\section*{Premises and conventions}

I let silicon fill the half-space $z>0$, with $z$ counted into the solid and $r$ the distance from the beam axis. The spot is continuous and at rest, and I look for the steady state. The conductivity $k(T)>0$ is isotropic, continuous and a function of temperature alone. The absorbed power density $q$ does not depend on temperature, no heat leaves through the surface $z=0$, and far from the spot the solid is held at the substrate temperature $T_0$. I write $k_0=k(T_0)$. The symbol $\theta$ stands for a temperature \emph{rise}: it is zero where $T=T_0$.

\section*{Problem 1. Make the heat equation linear}

The temperature obeys
\begin{equation}
\nabla\cdot\left[k(T)\nabla T\right]+q=0,\qquad
\left.\frac{\partial T}{\partial z}\right|_{z=0}=0,\qquad
T\to T_0 \text{ far away}.
\label{eq:heat}
\end{equation}
Find a variable $\theta(T)$ that obeys the same problem with the constant conductivity $k_0$, and show that the way back to $T$ exists.

\subsection*{Solution}

I try the Kirchhoff transform
\begin{equation}
\theta(T)=\frac{1}{k_0}\int_{T_0}^{T}k(T')\,dT'.
\label{eq:kirch}
\end{equation}
The chain rule gives $\nabla\theta=(k/k_0)\nabla T$, so that
\begin{equation}
k_0\nabla\theta=k(T)\nabla T .
\label{eq:flux}
\end{equation}
The heat flux is therefore the same vector in both descriptions. I put (\ref{eq:flux}) into (\ref{eq:heat}) and obtain
\begin{equation}
k_0\nabla^2\theta+q=0,\qquad
\left.\frac{\partial\theta}{\partial z}\right|_{z=0}=0,\qquad
\theta\to0 \text{ far away}.
\label{eq:lin}
\end{equation}
This is the problem I would have written down for a solid of constant conductivity $k_0$, with $\theta$ as its temperature rise.

For the way back I use $d\theta/dT=k/k_0>0$. The function $\theta(T)$ is strictly increasing, so each value in its range belongs to one temperature. If a field $\theta$ solves (\ref{eq:lin}) and takes values in that range, the field $T$ obtained by inversion satisfies (\ref{eq:flux}), and hence (\ref{eq:heat}).

\section*{Problem 2. Invert the transform for a hyperbolic conductivity}

Take
\begin{equation}
k(T)=\frac{a}{T-T_k},\qquad a>0,\quad T>T_k,\quad T_0>T_k .
\label{eq:k}
\end{equation}
Find $T(\theta)$, check the flux, and bracket the true rise $T-T_0$ between two constant-conductivity estimates.

\subsection*{Solution}

I abbreviate $D=T_0-T_k$, so that $k_0=a/D$. The integral in (\ref{eq:kirch}) becomes
\begin{equation}
\theta=D\int_{T_0}^{T}\frac{dT'}{T'-T_k}=D\ln\frac{T-T_k}{D}.
\label{eq:log}
\end{equation}
As $T$ runs from $T_k$ to infinity, $\theta$ runs over all real numbers. Every value of a linear solution can thus be mapped back, and
\begin{equation}
T=T_k+(T_0-T_k)\exp\left(\frac{\theta}{T_0-T_k}\right).
\label{eq:map}
\end{equation}

To check the flux I differentiate: $\nabla T=e^{\theta/D}\nabla\theta$. From (\ref{eq:map}) the local conductivity is $k=a/(De^{\theta/D})=k_0e^{-\theta/D}$. The two exponentials cancel in the product, and $k\nabla T=k_0\nabla\theta$ as required.

For small $|\theta|/D$ the map expands as
\begin{equation}
T-T_0=\theta+\frac{\theta^2}{2D}+\dots
\end{equation}
The first term is the constant-conductivity answer, and the second is the leading correction.

For the bracket I write the rise as an integral,
\begin{equation}
T-T_0=\int_0^{\theta}e^{s/D}\,ds .
\end{equation}
For $\theta>0$ the integrand lies between $1$ and $e^{\theta/D}$, which gives
\begin{equation}
\theta<T-T_0<\theta\,e^{\theta/D}=\theta\,\frac{k_0}{k(T)} .
\label{eq:bracket}
\end{equation}
The lower bound is the linear rise computed with the substrate's conductivity. The upper bound is the linear rise computed with the conductivity of the hot point itself. The true rise lies between them.

\section*{Problem 3. Solve the linear problem for an absorbed Gaussian beam}

Let $P$ be the absorbed power, $w$ the radius at which the irradiance has dropped to $1/e^2$ of its axial value, and $\delta$ the absorption length:
\begin{equation}
q(r,z)=\frac{I(r)}{\delta}e^{-z/\delta},\qquad
I(r)=\frac{2P}{\pi w^2}e^{-2r^2/w^2}.
\label{eq:source}
\end{equation}
Find $\theta$ at the surface.

\subsection*{Solution}

I use the Hankel transform pair
\begin{equation}
\hat f(\lambda)=\int_0^\infty f(r)J_0(\lambda r)\,r\,dr,\qquad
f(r)=\int_0^\infty\hat f(\lambda)J_0(\lambda r)\,\lambda\,d\lambda .
\end{equation}
The Gaussian transforms into
\begin{equation}
\hat I(\lambda)=\frac{P}{2\pi}e^{-\lambda^2w^2/8}.
\label{eq:ihat}
\end{equation}
The radial part of the Laplacian turns into multiplication by $-\lambda^2$. With $\hat\theta=(\hat I/k_0)\,u(\lambda,z)$, problem (\ref{eq:lin}) reduces to
\begin{equation}
\frac{d^2u}{dz^2}-\lambda^2u=-\frac{1}{\delta}e^{-z/\delta},\qquad
u'(0)=0,\qquad u\to0 \text{ for } z\to\infty .
\end{equation}
A particular solution is $-\delta e^{-z/\delta}/(1-\lambda^2\delta^2)$. I add the decaying homogeneous solution $Be^{-\lambda z}$. The condition $u'(0)=0$ requires $\lambda B=1/(1-\lambda^2\delta^2)$, hence
\begin{equation}
u(\lambda,z)=\frac{e^{-\lambda z}/\lambda-\delta e^{-z/\delta}}{1-\lambda^2\delta^2}.
\label{eq:u}
\end{equation}
At $\lambda\delta=1$ numerator and denominator vanish together, and $u$ is continued by its limit. At the surface a factor $1-\lambda\delta$ cancels:
\begin{equation}
u(\lambda,0)=\frac{1}{\lambda(1+\lambda\delta)} .
\end{equation}
I transform back and set $\lambda=s/w$. The surface rise is
\begin{equation}
\theta(r,0)=\frac{P}{2\pi k_0w}\,G\!\left(\frac rw\right),\qquad
G(\rho)=\int_0^\infty\frac{e^{-s^2/8}J_0(\rho s)}{1+s\delta/w}\,ds .
\label{eq:surface}
\end{equation}
On the axis, with $G_0=G(0)$,
\begin{equation}
\theta_p=\frac{PG_0}{2\pi k_0w}.
\label{eq:peak}
\end{equation}
For $\delta/w\to0$ the integral tends to $G_0=\sqrt{2\pi}$, and the result becomes that of pure surface heating, $\theta_p=P/(\sqrt{2\pi}\,k_0w)$.

\section*{Problem 4. Locate the hottest point and check its value in real space}

Show that no point is hotter than the centre of the spot at the surface. Then recover $\theta_p$ by adding up point sources.

\subsection*{Solution}

From (\ref{eq:u}),
\begin{equation}
\frac{\partial u}{\partial z}=-\frac{e^{-\lambda z}-e^{-z/\delta}}{1-\lambda^2\delta^2}.
\end{equation}
For $z>0$ the numerator and the denominator of the fraction have the same sign, whether $\lambda\delta$ is below or above $1$. So $u$ decreases with depth, and since it tends to zero it is positive. Together with $\hat I>0$ and $|J_0|\le1$ this gives
\begin{equation}
\theta(r,z)\le\theta(0,z)\le\theta(0,0)=\theta_p .
\end{equation}
The map (\ref{eq:map}) is increasing in $\theta$, so the true temperature has its maximum at the same point.

In real space, a point source of power $Q$ below an insulated surface has an image of equal sign above it. At a surface point a distance $R$ away the two contribute equally, and the rise is $2Q/(4\pi k_0R)=Q/(2\pi k_0R)$. For the distributed source I need
\begin{equation}
\theta_p=\frac{1}{k_0}\int_0^\infty dz\int_0^\infty\frac{q(r,z)\,r\,dr}{\sqrt{r^2+z^2}} .
\end{equation}
I take $R=\sqrt{r^2+z^2}$ as the variable of the inner integral, so that $r\,dr=R\,dR$ and
\begin{equation}
\int_0^\infty\frac{e^{-2r^2/w^2}\,r\,dr}{\sqrt{r^2+z^2}}
=w\sqrt{\frac{\pi}{8}}\;e^{2z^2/w^2}\,\mathrm{erfc}\!\left(\frac{\sqrt2\,z}{w}\right).
\end{equation}
With $z=\delta v$ and $b=\delta/w$ the peak rise takes the form (\ref{eq:peak}), where now
\begin{equation}
G_0=\sqrt{2\pi}\int_0^\infty e^{-v+2b^2v^2}\,\mathrm{erfc}(\sqrt2\,bv)\,dv .
\label{eq:real}
\end{equation}
This is the same number as before. I insert $1/(1+bs)=\int_0^\infty e^{-v(1+bs)}dv$ into $G(0)$ from (\ref{eq:surface}) and do the $s$ integral first:
\begin{equation}
\int_0^\infty e^{-s^2/8-bvs}\,ds=\sqrt{2\pi}\,e^{2b^2v^2}\,\mathrm{erfc}(\sqrt2\,bv).
\end{equation}
The two routes agree for every ratio $\delta/w$.

The image argument also shows that $\theta>0$ throughout the solid, because each point source contributes a positive rise.

\section*{Problem 5. Express the peak temperature through the laser power}

Combine the map with the linear peak. Find the power needed for a chosen peak temperature and the response of the peak to small changes of $P$ and of $T_0$.

\subsection*{Solution}

The exponent is $\theta_p/D=PG_0/(2\pi k_0Dw)$. Because $k_0D=a$, the substrate temperature drops out of it:
\begin{equation}
T_p=T_k+(T_0-T_k)e^{P/P_k},\qquad P_k=\frac{2\pi aw}{G_0}.
\label{eq:tp}
\end{equation}
The excess $T_p-T_k$ grows by a factor $e$ for each additional $P_k$ of absorbed power. The inverse relation gives the power for a chosen peak $T_c$,
\begin{equation}
P_c=P_k\ln\frac{T_c-T_k}{T_0-T_k}.
\label{eq:pc}
\end{equation}
With $a$, $T_k$, $w$ and $\delta$ fixed, the derivatives are
\begin{equation}
\frac{\partial T_p}{\partial P}=\frac{T_p-T_k}{P_k},\qquad
\frac{\partial T_p}{\partial T_0}=e^{P/P_k}.
\label{eq:sens}
\end{equation}
In the constant-conductivity answer $T_0+\theta_p$, with $k_0$ held fixed, the corresponding slopes are $\theta_p/P=D/P_k$ and $1$. Both slopes of the true peak are larger by the same factor $e^{P/P_k}=k_0/k(T_p)$.

\section*{Problem 6. Silicon at room temperature under a continuous green spot}

A green beam of radius $w=$ 20 $\mu$m deposits an absorbed power $P=$ 2 W in silicon whose far region is held at $T_0=$ 300 K. Find the peak temperature, the surface profile and the power that reaches a ceiling $T_c$, for which I assume 1600 K as the top solid-phase temperature of the model anneal.

\subsection*{Solution}

\textbf{Inputs.} The compiled thermal conductivity of silicon is 130 W/(m K) (Ioffe Institute). The entry states no temperature, and I assume that it holds at $T_0$. For the shape of $k(T)$ I assume $T_k=$ 100 K, and for the green light I assume an absorption length $\delta=$ 1 $\mu$m. In this model the colour enters through $\delta$, since $P$ is already the absorbed power. The temperatures below are those of the model. From these inputs,
\[
D=T_0-T_k=\text{200 K},\qquad a=k_0D=\text{260 W/cm}.
\]

\textbf{Linear step.} With $\delta/w=$ 0.0500 the integral in (\ref{eq:surface}) gives $G_0=$ 2.3283, and the real-space form (\ref{eq:real}) gives 2.3283. The linear peak rise is
\[
\theta_p=\frac{PG_0}{2\pi k_0w}=\text{285.0 K}.
\]
A constant conductivity would put the peak at $T_0+\theta_p=$ 585.0 K.

\textbf{Exponential correction.} The exponent is $\theta_p/D=$ 1.43, and (\ref{eq:map}) yields
\[
T_p=T_k+D\,e^{\theta_p/D}=\text{931.8 K}.
\]
The true rise is 2.22 times the linear one. At the peak the conductivity has fallen to 31.3 W/(m K). A linear calculation with that value everywhere would give 1485.5 K, so the result respects the bracket (\ref{eq:bracket}). It also stays below the assumed ceiling.

\textbf{Effect of the absorption length.} If I let $\delta\to0$ at the same absorbed power, the linear rise goes up by 21.8 K, while the true peak goes up by 95.9 K. The exponential map enlarges the difference, since its slope exceeds $1$ for $\theta>0$.

\textbf{Power scale.} From (\ref{eq:tp}), $P_k=$ 1.40 W. The peak temperatures for several absorbed powers are:

\begin{center}
\begin{tabular}{ccc}
$P$ (W) & $T_0+\theta_p$ (K) & $T_p$ (K)\\
\hline
0.5 & 371.3 & 385.6\\
1.0 & 442.5 & 507.9\\
1.5 & 513.8 & 682.5\\
2.0 & 585.0 & 931.8\\
2.5 & 656.3 & 1287.8
\end{tabular}
\end{center}

Equal steps of power add equal amounts to the middle column and growing amounts to the last. The ceiling is reached at $P_c=$ 2.83 W, from (\ref{eq:pc}).

The true peak temperature leaves $T_0$ with the same slope as the constant-conductivity line and then bends upward, away from it. Both are plotted against the absorbed power for $w=$ 20 $\mu$m, $\delta=$ 1 $\mu$m, $T_0=$ 300 K and $T_k=$ 100 K, with the assumed ceiling $T_c$ as a horizontal line. Where $T_p$ meets the ceiling, the constant-conductivity line has only reached 703.0 K.

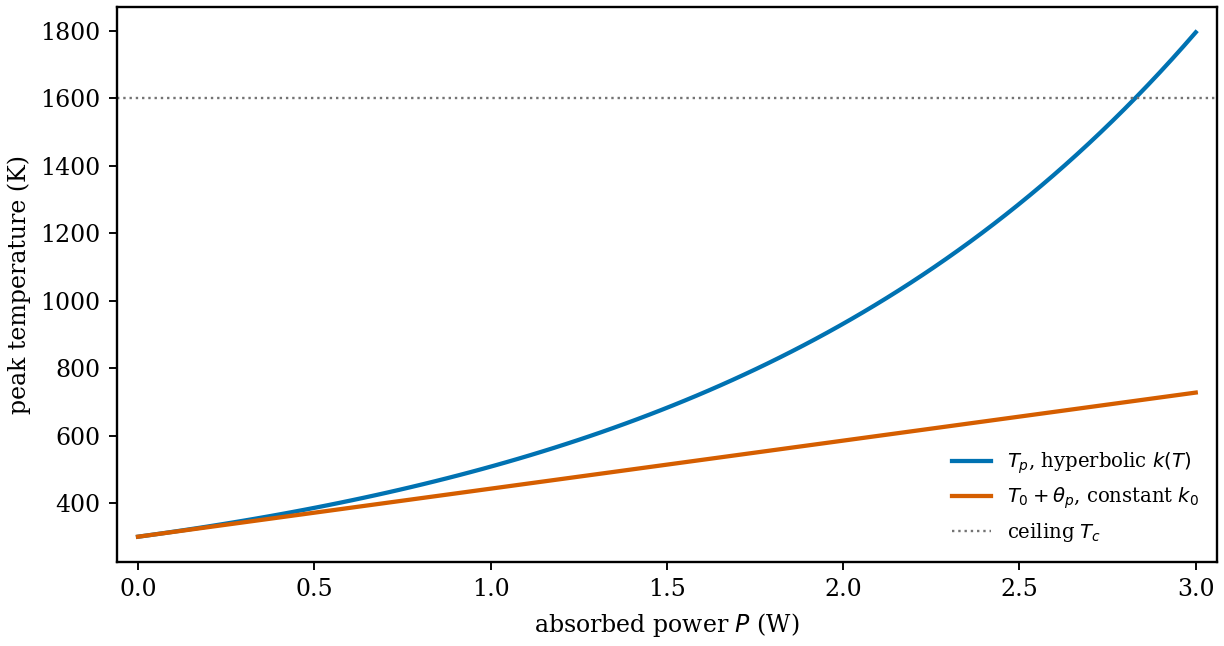

\textbf{Surface profile.} I evaluate $G(r/w)$ and map each value of $\theta$ separately:

\begin{center}
\begin{tabular}{ccc}
$r/w$ & $\theta$ (K) & $T$ (K)\\
\hline
$0$ & 285.0 & 931.8\\
$1/2$ & 229.1 & 728.9\\
$1$ & 139.5 & 501.8\\
$2$ & 63.5 & 374.7
\end{tabular}
\end{center}

At $r=w$ the linear rise is 0.489 of its peak value, and the true rise is 0.319 of its own. The hot zone is more sharply peaked than the linear solution. The reason is that $(T-T_0)/\theta$ is the mean of $e^{s/D}$ over $0<s<\theta$, which increases with $\theta$. Where $0<\theta<\theta_p$, the true rise is therefore a smaller fraction of its peak than the linear rise is.

\textbf{Control of the anneal.} I raise the absorbed power by 1 percent. The linear rise grows by 2.85 K, and the true peak by 11.9 K. I then return to the original power and warm the substrate by 10 K, keeping $a$ and $T_k$ fixed. By (\ref{eq:sens}), whose second slope does not depend on $T_0$, the peak rises by 41.6 K. Both the laser power and the substrate temperature thus act on the peak through the factor $k_0/k(T_p)=$ 4.16, which for a finite power step is the slope at its start.